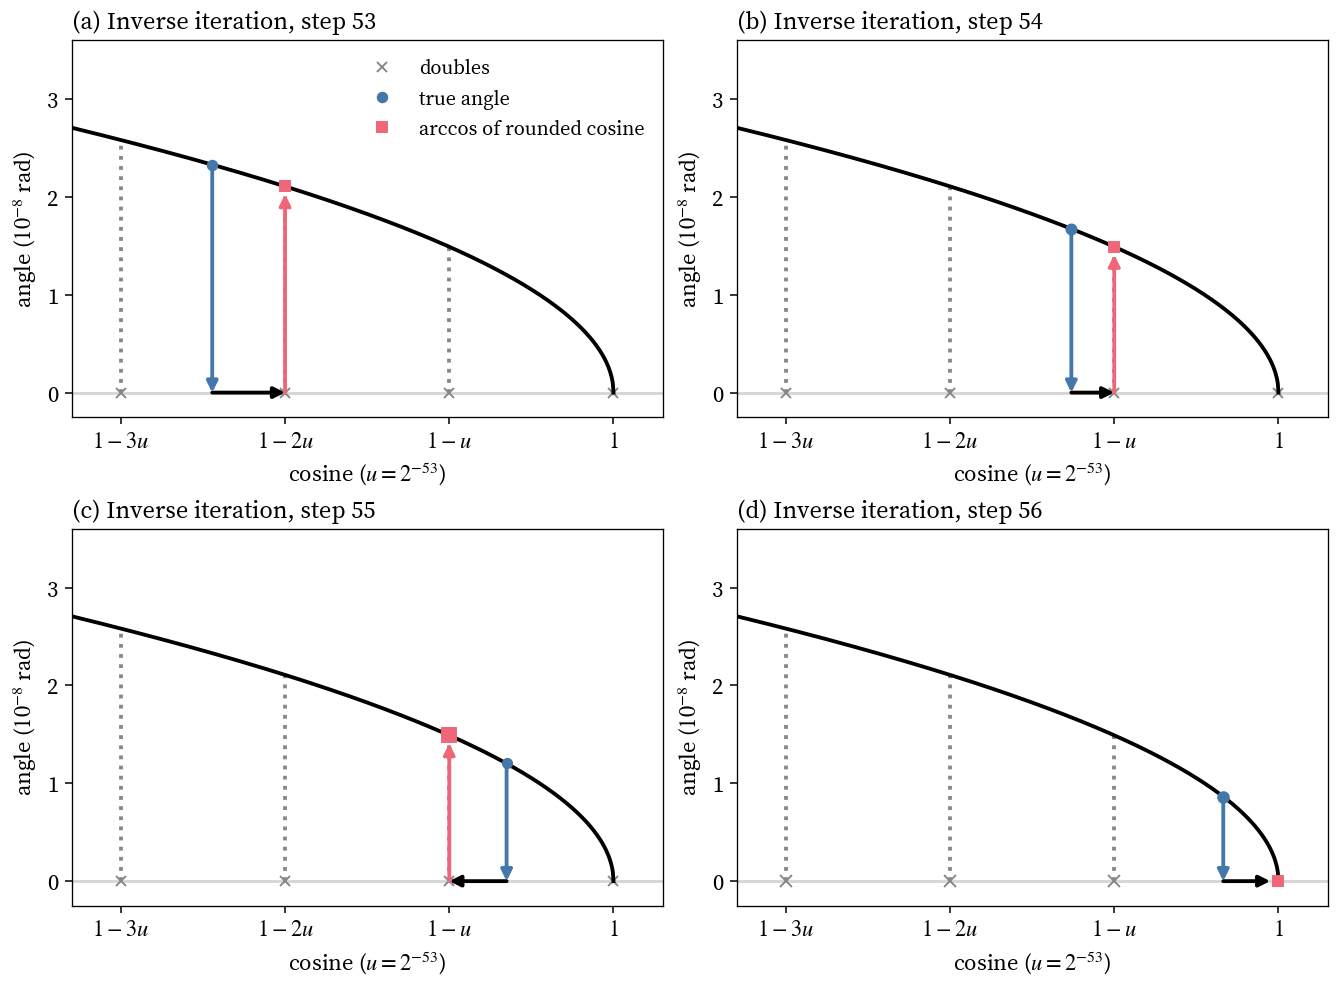

Think of a 1 m pendulum dying down, its swing angle judged only by the bob's height, read to the nearest millimetre. Height grows as $\theta^2/2$, so the first mark above the bottom already means $\sqrt{2\times0.001}\approx0.045$ rad. Below half a mark, at $0.032$ rad, the reading is zero though the bob still swings.

Now follow the blue dot. It is the largest angle between a computer's approximation to the three lowest states of a harmonic oscillator on a grid and the exact states of that grid. Each step of the calculation multiplies it by about 0.72. Its cosine is rounded to the nearest cross, and the red square is the angle recovered from that.

The pendulum's rule carries over: zero begins at the first mark's angle divided by $\sqrt2$. Read that angle above $1-u$, divide, and compare the result with the blue dots in (c) and (d): they lie on opposite sides. Compare the red squares in (b) and (c) too: is any progress reported?

What changes is the scale, and that further rounding errors, not drawn here, disturb a real computed cosine. The cure is shared. Measure sideways: at the first height mark the bob is 45 mm off centre. Likewise, the computer can obtain the sine directly, from the part of its states lying outside the exact space.